\section*{Hydrogen-bond adhesion: the assumption of independent sites}

\subsection*{Where independence enters}

Two flat surfaces in contact share $N$ equivalent sites, $n$ per unit area, in equilibrium at temperature $T$; we write $\beta=1/(k_BT)$. Site $i$ is open ($s_i=0$) or carries a hydrogen bond across the gap ($s_i=1$). An isolated bridge lowers the free energy by $G$. An open site has zero free energy, and on separated surfaces all sites are open. The bridges then contribute
\begin{equation}
W=\frac{n}{N\beta}\ln Z,\qquad Z=\sum_{\{s_i\}}e^{-\beta E}
\end{equation}
to the reversible work of adhesion, where $E$ is the free energy of a configuration in contact. The bridged fraction is $\theta=n^{-1}\,\partial W/\partial G$.

Independence is the premise $E=-G\sum_i s_i$. It lets the sum factorise into $Z_0=(1+e^{\beta G})^N$, so that
\begin{equation}
W_0=nk_BT\ln\left(1+e^{\beta G}\right),\qquad
\theta_0=\frac{1}{1+e^{-\beta G}}.
\end{equation}
For $\beta G\to\infty$ the sites saturate and $W_0\to nG$.

\subsection*{The first correction}

Place the sites on a periodic lattice with $z$ neighbours each, and let every pair of neighbouring bridges lower the free energy by a further $J$:
\begin{equation}
E=-G\sum_i s_i-JB,\qquad B=\sum_{\langle ij\rangle}s_is_j .
\end{equation}
The sum $B$ runs over the $Nz/2$ neighbouring pairs, and $J>0$ means that bridges reinforce each other. With $\langle\cdots\rangle_0$ the average over independent sites, $Z=Z_0\langle e^{\beta JB}\rangle_0$, and hence
\begin{equation}
W-W_0=\frac{n}{N\beta}\ln\left\langle e^{\beta JB}\right\rangle_0 .
\label{eq:shift}
\end{equation}
To first order in $J$ the logarithm is $\beta J\langle B\rangle_0$. Distinct independent sites have $\langle s_is_j\rangle_0=\theta_0^2$, so $\langle B\rangle_0=Nz\theta_0^2/2$ and the first correction is
\begin{equation}
W_1=\tfrac12\,nzJ\,\theta_0^2 .
\label{eq:first}
\end{equation}
Since $\partial\theta_0/\partial G=\beta\theta_0(1-\theta_0)$, the bridged fraction changes at the same order by
\begin{equation}
\theta_1=z\beta J\,\theta_0^2(1-\theta_0).
\end{equation}

Equation~\eqref{eq:shift} also bounds the full correction. Jensen's inequality gives $\langle e^{\beta JB}\rangle_0\ge e^{\beta J\langle B\rangle_0}$, while $B\le Nz/2$ gives an upper limit for $J\ge0$. Together,
\begin{equation}
\tfrac12\,nzJ\,\theta_0^2\;\le\;W-W_0\;\le\;\tfrac12\,nzJ
\qquad(J\ge0).
\label{eq:bounds}
\end{equation}
The bounds meet as $\beta G\to\infty$ at fixed $J$. Saturation thus removes the shift $\theta_1$ but leaves a correction to the work, which tends to $n(G+zJ/2)$.

\subsection*{Size for a model of hydroxylated alumina}

Take two hydroxylated alumina surfaces at $T$ = 300 K, modelled with assumed parameters: a triangular lattice ($z$ = 6), $n$ = 5 nm$^{-2}$, $G$ = 50 meV and $J$ = 2 meV. The following figures belong to this model.

Independent sites give $\theta_0$ = 0.874 and $W_0$ = 42.9 mJ/m$^2$, against the strong-binding value $nG$ = 40.1 mJ/m$^2$. Equation~\eqref{eq:first} adds $W_1$ = 3.67 mJ/m$^2$, which is 8.6\% of $W_0$, and the first-order rise of the bridged fraction is $\theta_1$ = 0.045. By Eq.~\eqref{eq:bounds}, the correction to all orders in $J$ lies between 3.67 and 4.81 mJ/m$^2$.

Even the lower bound exceeds the thermal excess $W_0-nG$ = 2.80 mJ/m$^2$. In this model, omitting the coupling between sites therefore changes $W$ by more than replacing $W_0$ with its strong-binding limit does.

Compared with the thermal excess $W_0-nG$, which dies away as $G$ grows, the coupling correction $W-W_0$ persists: its lower bound $W_1$ rises to meet the upper bound $nzJ/2$ = 4.81 mJ/m$^2$. The figure shows the excess and both bounds against $G$ at fixed $T$ = 300 K, $z$ = 6, $n$ = 5 nm$^{-2}$ and $J$ = 2 meV. The lower bound overtakes the thermal excess at $G$ = 44 meV, a little below the model's 50 meV.

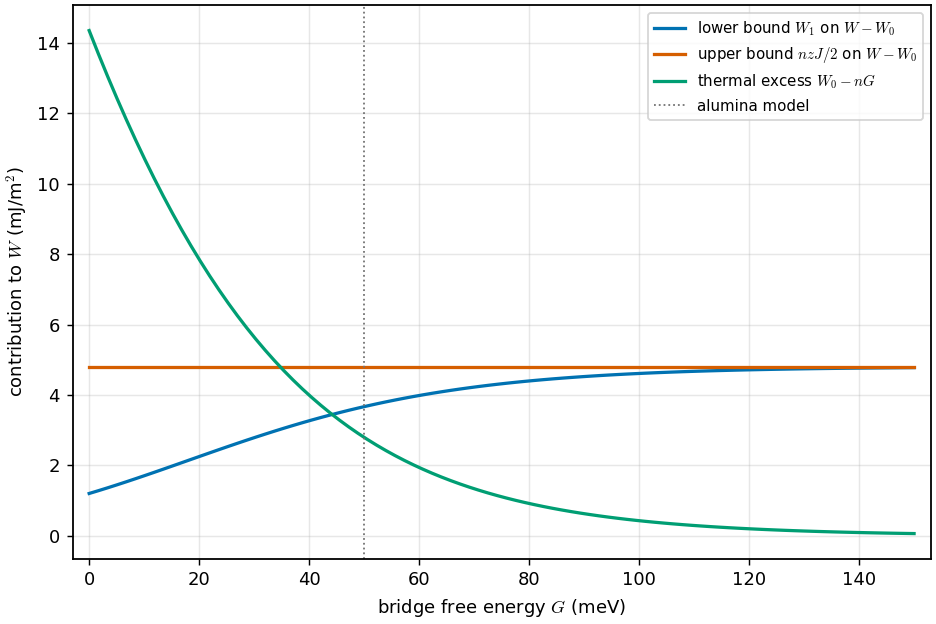

